# Zinc saturation of AlGaAs at the Zn₃As₂ boundary

## Problem

An Al$_x$Ga$_{1-x}$As layer of fixed composition is in equilibrium at temperature $T$ with a gas that contains zinc and arsenic vapour. Zinc is an acceptor on the group-III sublattice. Raising the zinc pressure raises the zinc content until solid Zn$_3$As$_2$ becomes stable.

(a) Find the highest zinc pressure at which Zn$_3$As$_2$ does not precipitate.
(b) Find the mass-action law for zinc incorporation at fixed alloy activity.
(c) Relate the zinc content to the hole concentration.
(d) Show that the maximum zinc content in the extrinsic regime varies as $p_{\mathrm{As_4}}^{1/24}$.
(e) Confirm the exponent from a single reaction between the two solids.
(f) Find how intrinsic carriers change the exponent.
(g) Evaluate the result for a model alloy.

## Premises and conventions

1. Temperature and alloy composition are fixed. Zinc is dilute, so the activities $a_{\mathrm{GaAs}}$ and $a_{\mathrm{AlAs}}$ of the two alloy components are constants. Each activity refers to the pure solid compound.
2. The gas is an ideal mixture. Pressures are divided by the standard pressure $P^\circ$:
$$z=\frac{p_{\mathrm{Zn}}}{P^\circ},\qquad a=\frac{p_{\mathrm{As_4}}}{P^\circ},\qquad g=\frac{p_{\mathrm{Ga}}}{P^\circ}.$$
3. All dissolved zinc is present as singly ionised acceptors Zn$_{\mathrm{III}}^-$, of concentration $N$. Other dopants, zinc interstitials, complexes and charged native defects are absent from the charge balance.
4. The dissolved acceptors are ideal and the carriers are non-degenerate. The hole and electron concentrations are $h$ and $n$, with $hn=n_i^2$.
5. The second phase is pure, stoichiometric Zn$_3$As$_2$ with activity one. No other condensed phase forms before it.
6. Equilibrium holds between the gas and the alloy, including its dissolved zinc.

The symbol $p$ with a subscript is a partial pressure. Equilibrium constants of reactions that create dissolved zinc and a hole carry the unit of concentration squared.

## Solution

### (a) The precipitation boundary

The second phase forms by
$$3\,\mathrm{Zn(g)}+\tfrac12\,\mathrm{As_4(g)}\rightarrow \mathrm{Zn_3As_2(s)}.$$

Each side contains three zinc and two arsenic atoms. The chemical potential of an ideal gas species is its standard value plus $RT$ times the logarithm of its reduced pressure. The solid has activity one and contributes no logarithm. The reaction Gibbs energy is therefore
$$\Delta G_P=\Delta G_P^\circ-RT\ln\!\left(z^3a^{1/2}\right).$$

Define $K_P=\exp(-\Delta G_P^\circ/RT)$. Then
$$\Delta G_P=-RT\ln\!\left(K_P z^3a^{1/2}\right).$$

Precipitation lowers the Gibbs energy when $K_Pz^3a^{1/2}>1$. The gas is free of this driving force when
$$z\le z^*=K_P^{-1/3}a^{-1/6}. \tag{1}$$

Thus the limiting zinc pressure is proportional to $p_{\mathrm{As_4}}^{-1/6}$. The sign is negative because arsenic is a reactant: a higher arsenic pressure stabilises the arsenide at a lower zinc pressure.

### (b) Zinc incorporation at fixed alloy activity

Let zinc replace gallium in the alloy:
$$\mathrm{Zn(g)}+\mathrm{GaAs(alloy)}\rightleftharpoons \mathrm{Zn_{III}^-As_{As}}+h^++\mathrm{Ga(g)}.$$

The product $\mathrm{Zn_{III}^-As_{As}}$ denotes a zinc acceptor together with one arsenic atom on its own sublattice. The reaction conserves atoms, charge and the ratio of lattice sites.

The acceptor and the hole together are neutral, so the electrostatic potential cancels from the sum of their chemical potentials. By premise 4 this sum is
$$\mu_{\mathrm{ZnAs^-}}+\mu_{h^+}=\theta(T,x)+RT\ln\frac{Nh}{c_0^2},$$
where $c_0$ is a reference concentration and $\theta$ is constant at fixed $T$ and $x$. Setting the reaction Gibbs energy to zero gives
$$\frac{Nh\,g}{z\,a_{\mathrm{GaAs}}}=K_E(T,x). \tag{2}$$

The gallium pressure is not free. Equilibrium of the host requires
$$\mathrm{Ga(g)}+\tfrac14\,\mathrm{As_4(g)}\rightleftharpoons\mathrm{GaAs(alloy)},\qquad a_{\mathrm{GaAs}}=K_G(T)\,g\,a^{1/4}. \tag{3}$$

At fixed alloy activity, equation (3) gives $g\propto a^{-1/4}$. The same argument for AlAs gives $p_{\mathrm{Al}}\propto a^{-1/4}$. The ratio $p_{\mathrm{Al}}/p_{\mathrm{Ga}}$ therefore stays constant as the arsenic pressure changes.

Insert $a_{\mathrm{GaAs}}$ from (3) into (2). The gallium pressure cancels:
$$Nh=K_E\frac{z}{g}\,K_G\,g\,a^{1/4}=K_I\,z\,a^{1/4},\qquad K_I=K_EK_G. \tag{4}$$

Equation (4) is the mass-action law of the summed reaction
$$\mathrm{Zn(g)}+\tfrac14\,\mathrm{As_4(g)}\rightleftharpoons\mathrm{Zn_{III}^-As_{As}}+h^+.$$

The arsenic exponent is $1/4$ because one new group-III site occupied by zinc requires one new arsenic site, and one arsenic atom is a quarter of an As$_4$ molecule. The alloy composition enters through $K_I(T,x)$, which is constant here.

### (c) Charge balance

With the acceptors of premise 3, neutrality reads
$$h=N+n=N+\frac{n_i^2}{h}.$$

Let $Q=Nh$, the quantity fixed by (4). Multiplying the neutrality condition by $h$ gives $h^2=Q+n_i^2$. The positive root is the physical one, hence
$$h=\sqrt{Q+n_i^2},\qquad N=\frac{Q}{\sqrt{Q+n_i^2}}. \tag{5}$$

In the extrinsic regime, $Q\gg n_i^2$, the leading term is $N=h=\sqrt Q$. Equation (4) then becomes
$$N^2=K_I\,z\,a^{1/4}. \tag{6}$$

The square on the left arises because each incorporated zinc atom also supplies a hole. At constant zinc pressure, (6) gives $N\propto a^{1/8}$.

### (d) The maximum zinc content

It must first be shown that the maximum lies on the precipitation boundary. Differentiating (5) at fixed $n_i$ gives
$$\frac{dN}{dQ}=\frac{1}{\sqrt{Q+n_i^2}}-\frac{Q}{2(Q+n_i^2)^{3/2}}
=\frac{Q+2n_i^2}{2(Q+n_i^2)^{3/2}}>0. \tag{7}$$

At fixed arsenic pressure, $Q$ is proportional to $z$. The zinc content therefore rises with $z$ throughout the permitted range $z\le z^*$, and its maximum is reached at $z=z^*$.

Substituting (1) into (4) gives
$$Q_{\max}=K_I\,K_P^{-1/3}\,a^{-1/6}\,a^{1/4}
=K_I\,K_P^{-1/3}\,a^{1/12}, \tag{8}$$
since $-\tfrac16+\tfrac14=\tfrac1{12}$. In the extrinsic regime $N_{\max}=\sqrt{Q_{\max}}$, so
$$\boxed{N_{\max}=K_I^{1/2}K_P^{-1/6}\left(\frac{p_{\mathrm{As_4}}}{P^\circ}\right)^{1/24}} \tag{9}$$

Two opposing effects produce this exponent. At constant zinc pressure, arsenic would contribute $1/8=3/24$. The lower zinc pressure permitted by the second phase contributes $-1/12=-2/24$. Their sum is $1/24$.

To double $N_{\max}$ at fixed temperature and composition, equation (9) requires the arsenic pressure to rise by the factor $2^{24}$, which is 1.68 × 10⁷.

### (e) Confirmation from one reaction

On the boundary, Zn$_3$As$_2$ and the doped alloy coexist. Take the summed incorporation reaction three times and subtract the precipitation reaction. The zinc vapour cancels:
$$\mathrm{Zn_3As_2(s)}+\tfrac14\,\mathrm{As_4(g)}\rightleftharpoons
3\,\mathrm{Zn_{III}^-As_{As}}+3h^+.$$

The arsenic balance is $2+1=3$. The charge balance is $0=-3+3$. Adding reactions multiplies their equilibrium constants, and reversing a reaction inverts its constant. Consequently
$$\frac{(Nh)^3}{a^{1/4}}=\frac{K_I^3}{K_P}. \tag{10}$$

For $h=N$ the left side is $N^6/a^{1/4}$. Taking the sixth root reproduces (9), including its prefactor. The exponent is small because a quarter of an As$_4$ molecule is balanced against six dissolved particles: three acceptors and three holes.

### (f) Effect of intrinsic carriers

Equation (8) also holds outside the extrinsic regime, because it does not use $h=N$. Define the local exponent along the precipitation boundary by
$$s=\frac{d\ln N_{\max}}{d\ln a}.$$

Since $d\ln Q_{\max}/d\ln a=1/12$, equations (5) and (7) give
$$s=\frac1{12}\,\frac{Q}{N}\frac{dN}{dQ}
=\frac1{12}\,\frac{Q+2n_i^2}{2(Q+n_i^2)}
=\frac1{24}\left(1+\frac{n_i^2}{Q+n_i^2}\right), \tag{11}$$
with $Q=Q_{\max}$.

For $n_i^2/Q\to0$ the exponent tends to $1/24$. For $n_i^2/Q\to\infty$ it tends to $1/12$, because the hole concentration is then fixed at $n_i$ and $N$ is proportional to $Q$ itself. The exponent $1/24$ thus belongs to the extrinsic regime.

### (g) Numerical illustration

Consider a model alloy with Al fraction $x=$ 0.3 at 900 K. The standard pressure is 100000 Pa. The As$_4$ pressure is raised from 10 Pa to 1000 Pa at constant temperature and alloy activity.

Three parameters of the model are assumed at this temperature and composition:

- the standard Gibbs energy of precipitation, $\Delta G_P^\circ=$ −155 kJ/mol, for the reaction as written in (a);
- the incorporation constant, written as $K_I=c_I^2$, with $c_I=$ 10²⁰ cm$^{-3}$;
- the intrinsic carrier concentration, $n_i=$ 10¹⁷ cm$^{-3}$.

**Precipitation constant.** From $K_P=\exp(-\Delta G_P^\circ/RT)$, the model has $K_P=$ 9.90 × 10⁸.

**Zinc limits and zinc contents.** Equation (1) gives the limiting zinc pressure. Equations (8) and (5) give the zinc content with intrinsic carriers included, and equation (9) gives its extrinsic form.

| $p_{\mathrm{As_4}}$ (Pa) | limiting $p_{\mathrm{Zn}}$ (Pa) | $N_{\max}$ from (5) and (8) (cm⁻³) | $N_{\max}$ from (9) (cm⁻³) |
|---|---|---|---|
| 10 | 466 | 2.156 × 10¹⁸ | 2.158 × 10¹⁸ |
| 1000 | 216 | 2.612 × 10¹⁸ | 2.614 × 10¹⁸ |

**Test of the extrinsic premise.** At the lower arsenic pressure, $n_i^2/Q_{\max}$ is 0.00215. It is smaller at the higher pressure, because $Q_{\max}$ increases with $a$. The two calculations of $N_{\max}$ at the lower pressure differ by 0.11 percent.

**Response to arsenic pressure.** The As$_4$ pressure rises by a factor of 100. Meanwhile:

- the permitted zinc pressure falls by a factor of 2.15;
- the gallium pressure required by (3) falls by a factor of 3.16;
- the maximum zinc content rises by a factor of 1.21.

The mean exponent between the two states, $\ln(N_2/N_1)/\ln(p_2/p_1)$, is 0.04174. The extrinsic value $1/24$ is 0.04167.

**Consequence for the zinc supply.** Suppose the zinc pressure were held at its first limit while the arsenic pressure was raised. The product $K_Pz^3a^{1/2}$ would then increase from one to 10. By (a), the reaction Gibbs energy would be −17.2 kJ/mol, and Zn$_3$As$_2$ would precipitate. To remain on the boundary, the zinc pressure must be lowered as shown in the table.

The plot below compares $N_{\max}$ along the precipitation boundary with the zinc content that (4) and (5) give at a constant zinc pressure of 466 Pa, both for the model alloy at 900 K. The curves cross at the first state, 10 Pa of As$_4$. At higher arsenic pressure the constant-pressure curve lies above $N_{\max}$, where Zn$_3$As$_2$ would precipitate, while $N_{\max}$ itself rises only slowly.

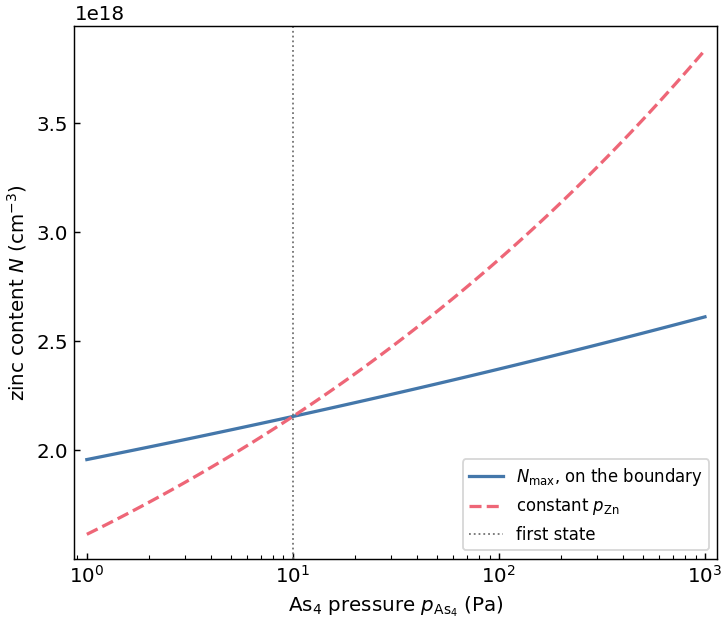

**Final result.** In this model, the stated increase in As$_4$ pressure raises the maximum zinc content from 2.16 × 10¹⁸ cm$^{-3}$ to 2.61 × 10¹⁸ cm$^{-3}$, an increase of 21.2 percent.